\section{Line charge at the crossover from volume to surface inversion}

A long cylindrical semiconductor body of radius $R$ is enclosed by a concentric gate. The body is undoped, holes are neglected, and nothing varies along the axis or around it. Electrons are treated classically, without size quantisation, and obey Boltzmann statistics with a Fermi energy that is constant over the cross-section. SI units are used. The elementary charge is $q>0$, $\varepsilon$ is the permittivity of the body (relative value times vacuum value), and $V_T=kT/q$ is the thermal voltage. The electron density is
\begin{equation}
n(r)=n_{\rm r}\,e^{\psi(r)/V_T},
\label{eq:boltz}
\end{equation}
where $n_{\rm r}$ is the density at the zero of the potential $\psi$. Its value on the axis is $n_0$, and its value at the surface is $n_s$. The symbol $Q>0$ stands for the magnitude of the mobile charge per length, and $N=Q/q$ for the number of electrons per length.

\subsection*{Problem 1. An equation for the enclosed charge}

Let $\lambda(r)$ be the magnitude of the electron charge per length inside radius $r$, so that $\lambda(R)=Q$. Eliminate potential and density, and find the equation that $\lambda$ obeys as a function of $t=\ln(r/R)$.

\textbf{Solution.} The enclosed charge is negative, so the electric field points inward. Gauss's law on a cylinder of radius $r$, together with the definition of $\lambda$, gives
\begin{equation}
\frac{d\psi}{dr}=\frac{\lambda}{2\pi\varepsilon r},\qquad
\frac{d\lambda}{dr}=2\pi q\,r\,n .
\label{eq:gauss}
\end{equation}
Since $d/dt=r\,d/dr$, the second relation becomes
\begin{equation}
\dot\lambda=2\pi q\,r^2 n ,
\label{eq:lamdot}
\end{equation}
with a dot for $d/dt$. The right-hand side is positive, so its logarithm may be differentiated. The factor $r^2$ contributes 2, and by Eq.~\eqref{eq:boltz} the density contributes $r\psi'/V_T$:
\begin{equation}
\frac{\ddot\lambda}{\dot\lambda}=2+\frac{\lambda}{2\pi\varepsilon V_T}.
\end{equation}
The line charge
\begin{equation}
Q_0=8\pi\varepsilon V_T=\frac{8\pi\varepsilon kT}{q}
\label{eq:q0}
\end{equation}
turns this into
\begin{equation}
\ddot\lambda=\left(2+\frac{4\lambda}{Q_0}\right)\dot\lambda .
\label{eq:second}
\end{equation}
The radius has dropped out: $t$ does not appear explicitly, and the coefficients contain permittivity and temperature through $Q_0$ alone.

\subsection*{Problem 2. The density from the enclosed charge}

Integrate Eq.~\eqref{eq:second} once, and express the local density through $\lambda(r)$ and $r$.

\textbf{Solution.} Both sides of Eq.~\eqref{eq:second} are total derivatives, so
\begin{equation}
\frac{d}{dt}\left(\dot\lambda-2\lambda-\frac{2\lambda^2}{Q_0}\right)=0 .
\end{equation}
The bracket is constant. The density on the axis is finite, hence $\lambda\to\pi q n_0 r^2$ and $\dot\lambda\to 2\pi q n_0r^2$ as $r\to0$. Every term of the bracket vanishes there, and the constant is zero:
\begin{equation}
\dot\lambda=2\lambda\left(1+\frac{\lambda}{Q_0}\right).
\label{eq:first}
\end{equation}
Equating this to Eq.~\eqref{eq:lamdot} gives
\begin{equation}
n(r)=\frac{\lambda(r)}{\pi q r^2}\left(1+\frac{\lambda(r)}{Q_0}\right).
\label{eq:local}
\end{equation}
The first factor is the mean density inside radius $r$. The second is the factor by which the density at the rim of that inner cylinder exceeds the mean.

\subsection*{Problem 3. The surface-to-axis ratio}

Find $n_s/n_0$ as a function of $Q$, and give the full density profile.

\textbf{Solution.} Equation~\eqref{eq:first} separates:
\begin{equation}
\frac{d\lambda}{\lambda(1+\lambda/Q_0)}
=d\ln\frac{\lambda}{1+\lambda/Q_0}=2\,dt .
\end{equation}
Therefore $\lambda/(1+\lambda/Q_0)$ is proportional to $r^2$. The behaviour near the axis fixes the factor:
\begin{equation}
\frac{\lambda}{1+\lambda/Q_0}=\pi q n_0 r^2 .
\label{eq:lamsol}
\end{equation}
Solving for $n_0$ and dividing Eq.~\eqref{eq:local} by it yields
\begin{equation}
\frac{n(r)}{n_0}=\left(1+\frac{\lambda(r)}{Q_0}\right)^2 .
\end{equation}
At the surface $\lambda=Q$, and with $x=Q/Q_0$
\begin{equation}
\boxed{\;\frac{n_s}{n_0}=\left(1+\frac{Q}{Q_0}\right)^2=(1+x)^2\;}
\label{eq:ratio}
\end{equation}
At given $Q$ and $T$ the ratio does not depend on $R$. By Eq.~\eqref{eq:boltz} the potential difference between surface and axis is
\begin{equation}
\psi_s-\psi_0=2V_T\ln(1+x).
\label{eq:drop}
\end{equation}

The separate densities follow from Eqs.~\eqref{eq:lamsol} and \eqref{eq:local} at $r=R$:
\begin{equation}
n_0=\frac{N}{\pi R^2}\,\frac{1}{1+x},\qquad
n_s=\frac{N}{\pi R^2}\,(1+x).
\label{eq:densities}
\end{equation}
Their geometric mean is the mean density $N/(\pi R^2)$. Solving Eq.~\eqref{eq:lamsol} for $\lambda$ and inserting $n_0$ gives the profile
\begin{equation}
n(r)=n_0\left[1-\frac{x}{1+x}\,\frac{r^2}{R^2}\right]^{-2}.
\label{eq:profile}
\end{equation}
Because $0\le x/(1+x)<1$ for every $x\ge0$, the bracket stays positive throughout the body, and each line charge has a regular profile.

The radius enters again if the mean density $\bar n=N/(\pi R^2)$ is held fixed instead of $Q$. Then $x=\pi R^2q\bar n/Q_0$, so doubling the radius multiplies $x$ by four.

\subsection*{Problem 4. Why $Q_0$ marks the crossover}

Compare $n_s$ with the surface density of a planar inversion layer that has the same charge per area, $\sigma=Q/(2\pi R)$, and whose density vanishes deep in the body.

\textbf{Solution.} Let $z$ be the depth below a planar surface. Poisson's equation is $\varepsilon\psi''=qn$, and Eq.~\eqref{eq:boltz} gives $kT\,n'=qn\psi'$. Multiplying the first by $\psi'$ and using the second,
\begin{equation}
\frac{d}{dz}\left(\frac{\varepsilon\psi'^2}{2}-kT\,n\right)=0 .
\end{equation}
Field and density vanish at great depth, so the bracket is zero everywhere. At the surface Gauss's law gives $\varepsilon|\psi'|=\sigma$, and hence
\begin{equation}
n_s^{\rm planar}=\frac{\sigma^2}{2\varepsilon kT}.
\label{eq:planar}
\end{equation}
For the cylinder, expand the second part of Eq.~\eqref{eq:densities} and insert $Q_0$ and $\sigma$:
\begin{equation}
n_s=\frac{N}{\pi R^2}+\frac{Q^2}{\pi qR^2Q_0}
=\bar n+\frac{\sigma^2}{2\varepsilon kT}.
\label{eq:twoterms}
\end{equation}
The surface density is thus the sum of a volume term, the density of a uniformly filled wire, and a surface term, the density of the planar layer. The surface term divided by the volume term is $x$. The two are equal at $Q=Q_0$, which defines the crossover used here. At this point the surface density is four times the axis density.

\subsection*{Problem 5. Where the charge sits}

Find the radius $r_{1/2}$ that encloses half of the charge, and the response of axis and surface densities to added charge.

\textbf{Solution.} Divide Eq.~\eqref{eq:lamsol} by its own value at $r=R$ and set $\lambda=Q/2$:
\begin{equation}
\frac{r_{1/2}^2}{R^2}=\frac{\tfrac12(1+x)}{1+\tfrac12x}=\frac{1+x}{2+x}.
\label{eq:half}
\end{equation}
For $x\to0$ this is $r_{1/2}=R/\sqrt2$, the value for uniform filling. For $x\to\infty$ the half-charge radius approaches the surface, with
\begin{equation}
R-r_{1/2}\to\frac{R}{2x}=\frac{2\varepsilon V_T}{\sigma}.
\end{equation}
At given $\sigma$ this depth no longer contains the radius.

The axis density in Eq.~\eqref{eq:densities} can be written as
\begin{equation}
n_0=n_{\max}\frac{x}{1+x},\qquad
n_{\max}=\frac{Q_0}{\pi qR^2}=\frac{8\varepsilon kT}{q^2R^2}.
\label{eq:ceiling}
\end{equation}
It rises with $Q$ but stays below $n_{\max}$, and it reaches half of this ceiling at $Q=Q_0$. Differentiation with respect to $N$ gives
\begin{equation}
\pi R^2\frac{dn_0}{dN}=\frac{1}{(1+x)^2},\qquad
\pi R^2\frac{dn_s}{dN}=1+2x .
\end{equation}
In uniform filling both derivatives would equal 1. At the crossover they are $1/4$ and 3: added charge raises the surface density twelve times as much as the axis density.

The line charge $Q/Q_0$ is varied in the figure at fixed temperature, radius and permittivity; the surface and axis densities are drawn in units of $n_{\max}$, together with the two terms of Eq.~\eqref{eq:twoterms}. The surface density follows the volume term at small charge and the surface term at large charge, and these two terms cross at $Q=Q_0$. The axis density also starts along the volume term, but then levels off towards $n_{\max}$.

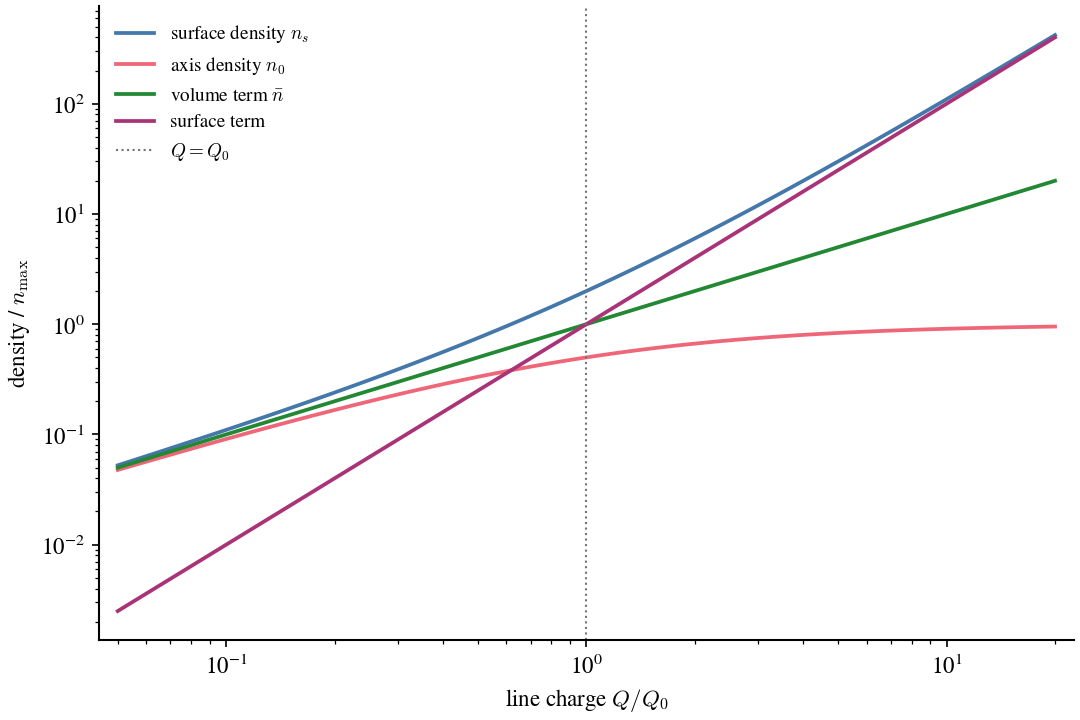

\subsection*{Problem 6. The crossover in the surface potential}

At fixed temperature, radius and Fermi energy, find how the line charge responds to the surface potential $\psi_s$.

\textbf{Solution.} Equations~\eqref{eq:boltz} and \eqref{eq:densities} give $n_{\max}\,x(1+x)=n_{\rm r}e^{\psi_s/V_T}$. The logarithmic derivative is
\begin{equation}
\frac{1}{V_T}\frac{d\psi_s}{d\ln Q}=1+\frac{x}{1+x}=\frac{1+2x}{1+x}.
\end{equation}
The surface potential needed per decade of charge, taken as a local slope, is therefore
\begin{equation}
S_\psi=\frac{d\psi_s}{d\log_{10}Q}=V_T\ln10\;\frac{1+2x}{1+x}.
\label{eq:slope}
\end{equation}
It grows from $V_T\ln10$ in volume inversion towards twice that value in surface inversion. At $Q=Q_0$ it has the intermediate value $\tfrac32V_T\ln10$. The inverse relation gives the capacitance per length of the body,
\begin{equation}
C_s=\frac{dQ}{d\psi_s}=8\pi\varepsilon\,\frac{x(1+x)}{1+2x},
\end{equation}
which at the crossover equals $16\pi\varepsilon/3$, independent of radius and, at fixed $\varepsilon$, of temperature.

\subsection*{Problem 7. A silicon wire at 150 K}

Two silicon wires have radii of 20 nm and 40 nm. Find the crossover line charge at 150 K, the densities for line densities of 0.02, 0.1 and 0.2 nm$^{-1}$, and the smallest radius for which the crossover lies in the nondegenerate range. Nondegenerate shall mean $n_s\le fN_c$ with $f=$ 0.05, where $N_c$ is the effective density of states of the conduction band.

\textbf{Solution.} \emph{Crossover charge.} The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute). The model assumes the same value at 150 K. The thermal voltage is 12.9 mV, and Eq.~\eqref{eq:q0} gives
\begin{equation}
N_0=\frac{Q_0}{q}=\frac{8\pi\varepsilon kT}{q^2},
\end{equation}
which is 0.210 electrons per nanometre for both wires. At this line density the surface lies 17.9 mV above the axis in potential, by Eq.~\eqref{eq:drop}. The slope of Eq.~\eqref{eq:slope} is 44.6 mV per decade, against 29.8 mV per decade in the limit of small charge.

\emph{Densities.} Equations~\eqref{eq:ratio}, \eqref{eq:densities} and \eqref{eq:half} give the following values. Densities are in cm$^{-3}$; the superscripts $a$ and $b$ denote the radii of 20 nm and 40 nm.

\begin{center}
\begin{tabular}{lccc}
\hline
$N$ (nm$^{-1}$) & 0.02 & 0.1 & 0.2\\
\hline
$Q/Q_0$ & 0.0952 & 0.476 & 0.952\\
$n_s/n_0$ & 1.20 & 2.18 & 3.81\\
$r_{1/2}/R$ & 0.723 & 0.772 & 0.813\\
$n_0^{a}$ & 1.45 × 10¹⁶ & 5.39 × 10¹⁶ & 8.15 × 10¹⁶\\
$n_s^{a}$ & 1.74 × 10¹⁶ & 1.17 × 10¹⁷ & 3.11 × 10¹⁷\\
$n_0^{b}$ & 3.63 × 10¹⁵ & 1.35 × 10¹⁶ & 2.04 × 10¹⁶\\
$n_s^{b}$ & 4.36 × 10¹⁵ & 2.94 × 10¹⁶ & 7.77 × 10¹⁶\\
\hline
\end{tabular}
\end{center}

The first three rows of results hold for both wires. The densities themselves scale as $1/R^2$ at fixed $N$, so those of the wider wire are a quarter of those of the narrower one. All three line densities lie below $N_0$, and the volume term of Eq.~\eqref{eq:twoterms} is the larger one in each case.

\emph{Nondegenerate range.} For parabolic bands with a density-of-states mass $m_d$ that includes all valleys,
\begin{equation}
N_c=2\left(\frac{m_dkT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
With an assumed $m_d$ of 1.1 free-electron masses, $N_c$ is 1.02 × 10¹⁹ cm$^{-3}$ at 150 K. Let $\eta$ be the Fermi energy measured from the local band edge in units of $kT$. The ratio of the Fermi--Dirac density to the Boltzmann density $N_ce^\eta$ is
\begin{equation}
\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt z\,dz}{e^z+e^\eta},
\end{equation}
which decreases as $\eta$ rises. At the limit $e^\eta=f$ the Boltzmann density is too high by 1.8 percent of the Fermi--Dirac density, and at lower densities the relative excess is smaller. The density is highest at the surface, so the criterion on $n_s$ covers the whole cross-section.

In the table the largest surface density belongs to the narrower wire at 0.2 nm$^{-1}$. It amounts to 0.030 of $N_c$ and meets the criterion, and so do all other entries.

At the crossover $n_s=2N_0/(\pi R^2)$. The condition $n_s\le fN_c$ then requires
\begin{equation}
R\ge R_{\min}=\sqrt{\frac{2N_0}{\pi fN_c}} ,
\label{eq:rmin}
\end{equation}
which is 16.2 nm in this model. Both wires are wider and reach $Q_0$ within the nondegenerate range. With $\varepsilon$, $m_d$ and $f$ fixed, $N_0\propto T$ and $N_c\propto T^{3/2}$, so $R_{\min}\propto T^{-1/4}$. The crossover line charge is thus independent of the radius, while the radius decides whether Boltzmann statistics still meet the chosen criterion when that charge is reached.